## Reading a bilayer's spacing from its lattice energy

Take one electron and one hole per square cell of side $L=40$ nm and area $A=L^2$. The charges are points in two thin quantum wells a distance $d$ apart, in a medium of assumed relative permittivity $\varepsilon=12.5$. The energy per pair is $E=E_0+U$, where $E_0$ is the confinement energy and $U$ the Coulomb energy.

Two energies, made for this exercise and rounded to within $\delta=0.005$ meV, are:

| hole position | $E$ (meV) |
|---|---|
| T: above the electron | 56.83 |
| H: above the cell centre | 60.68 |

Find $d$ and $E_0$.

### Step 1: the slab sum

Split $1/r=\mathrm{erfc}(ar)/r+\mathrm{erf}(ar)/r$, with $a>0$. Since $\mathrm{erf}(ar)/r=\frac{2}{\sqrt\pi}\int_0^a e^{-r^2s^2}ds$, its in-plane Fourier transform is

$$2\sqrt\pi\int_0^a \frac{e^{-z^2s^2-(h/2)^2/s^2}}{s^2}ds=\frac{\pi}{h}B_h,$$
$$B_h=e^{hz}\mathrm{erfc}\!\left(\tfrac{h}{2a}+az\right)+e^{-hz}\mathrm{erfc}\!\left(\tfrac{h}{2a}-az\right).$$

**Predict:** what survives at $h\to0$?

The expansion is $2\pi/h$ plus a constant. Neutrality cancels $2\pi/h$, leaving the pair potential

$$\phi(\boldsymbol\rho,z)=\sum_{\mathbf n}\frac{\mathrm{erfc}(ar_{\mathbf n})}{r_{\mathbf n}}+\frac{\pi}{A}\sum_{\mathbf h\ne0}\frac{\cos(\mathbf h\cdot\boldsymbol\rho)}{h}B_h-\frac{2\sqrt\pi}{A}\left[\frac{e^{-a^2z^2}}{a}+\sqrt\pi\,z\,\mathrm{erf}(az)\right].$$

Here $r_{\mathbf n}=\sqrt{|\boldsymbol\rho+\mathbf n|^2+z^2}$, with $\mathbf n$ the lattice vectors and $\mathbf h$ the reciprocal vectors, including $2\pi$. For a charge and its own images, omit $\mathbf n=0$ and subtract $2a/\sqrt\pi$; call the result $\phi_0$. Then

$$U=\frac{e^2}{4\pi\varepsilon_0\varepsilon}\,[\phi_0-\phi(\boldsymbol\rho,d)].$$

With $aL=2$, $L\phi_0=-3.9003$.

### Step 2: isolate $d$

**Predict:** which terms survive in $E_H-E_T$?

$E_0$ and $\phi_0$ cancel. The value of $\phi$ does not depend on $a$, so let $a\to\infty$ at $d>0$. With $t=d/L$, $\mathbf h=(2\pi/L)\,\mathbf m$ and $m=|\mathbf m|$,

$$L\phi=\sum_{\mathbf m\ne0}\frac{e^{-2\pi mt}}{m}\cos(\mathbf h\cdot\boldsymbol\rho)-2\pi t.$$

At H the cosine is $(-1)^{m_1+m_2}$. Setting $K=e^2/(4\pi\varepsilon_0\varepsilon L)=2.880$ meV gives

$$E_H-E_T=K\sum_{m_1+m_2\ \mathrm{odd}}\frac{2}{m}\,e^{-2\pi mt}.$$

Every term falls with $t$, and the sum runs from infinity to zero, so there is one root: $t=0.3000$, or $d=12.00$ nm.

The lattice sum for $E_H-E_T$ is set against the table's difference of 3.85 meV as $d$ varies, with $L=40$ nm and $\varepsilon=12.5$ held fixed. The curve falls steadily and crosses the table's value only once, at the root just found.

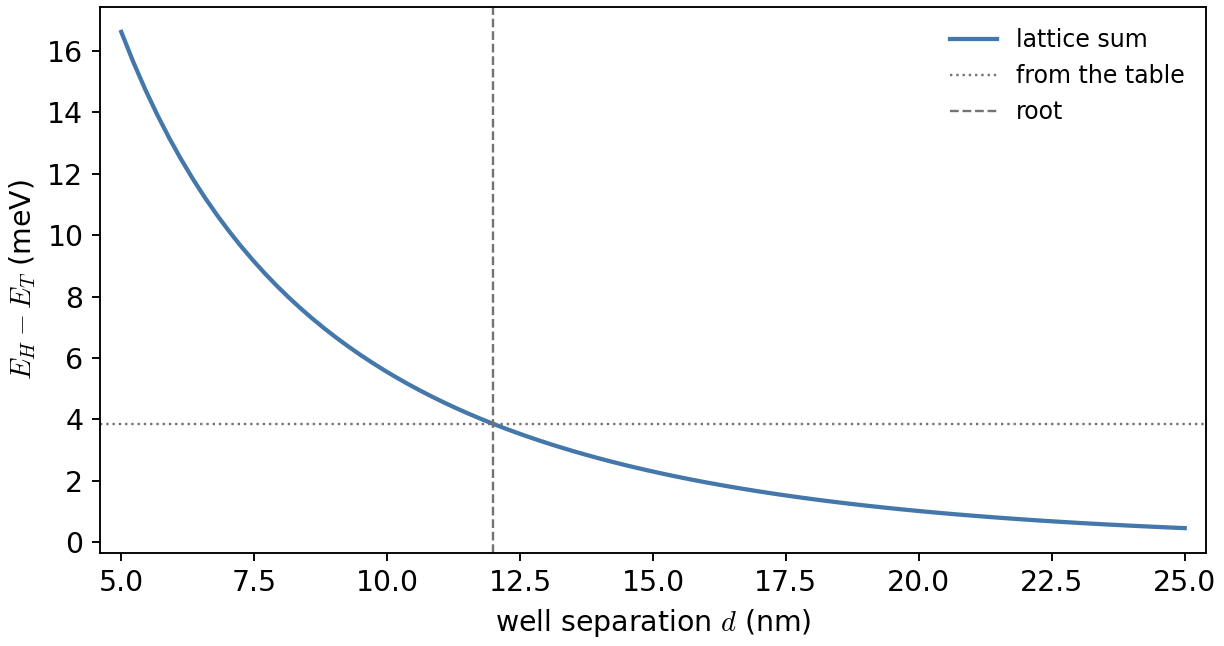

### Step 3: recover $E_0$

Let $u=U/K$. At T,

$$u_T=L\phi_0+2\pi t-\sum_{\mathbf m\ne0}\frac{e^{-2\pi mt}}{m}=−2.941,$$

so $E_0=E_T-Ku_T=65.30$ meV.

### Step 4: carry the errors

**Predict:** if $E_H$ is too high, is $d$ too large or too small?

Define the slopes $s=du/dt$:

$$s_T=2\pi\Big(1+\sum_{\mathbf m\ne0}e^{-2\pi mt}\Big),\qquad s_H=2\pi\Big(1+\sum_{\mathbf m\ne0}(-1)^{m_1+m_2}e^{-2\pi mt}\Big).$$

Their values are 13.6 and 4.17. Differentiating $E_j=E_0+Ku_j(t)$ for $j=T,H$ and solving the two equations gives

$$\Delta d=-\frac{L(\Delta E_H-\Delta E_T)}{K(s_T-s_H)},\qquad \Delta E_0=\frac{s_T\Delta E_H-s_H\Delta E_T}{s_T-s_H}.$$

So $d$ comes out too small. With both errors bounded by $\delta$, the first-order bounds are

$$|\Delta d|\le\frac{2\delta L}{K(s_T-s_H)}=0.015\ \text{nm},\qquad |\Delta E_0|\le\frac{s_T+s_H}{s_T-s_H}\,\delta=0.0094\ \text{meV}.$$

Both bounds are reached together when $E_H$ is high and $E_T$ low by $\delta$: $d$ is then underestimated and $E_0$ overestimated. These bounds cover rounding at fixed $L$ and $\varepsilon$.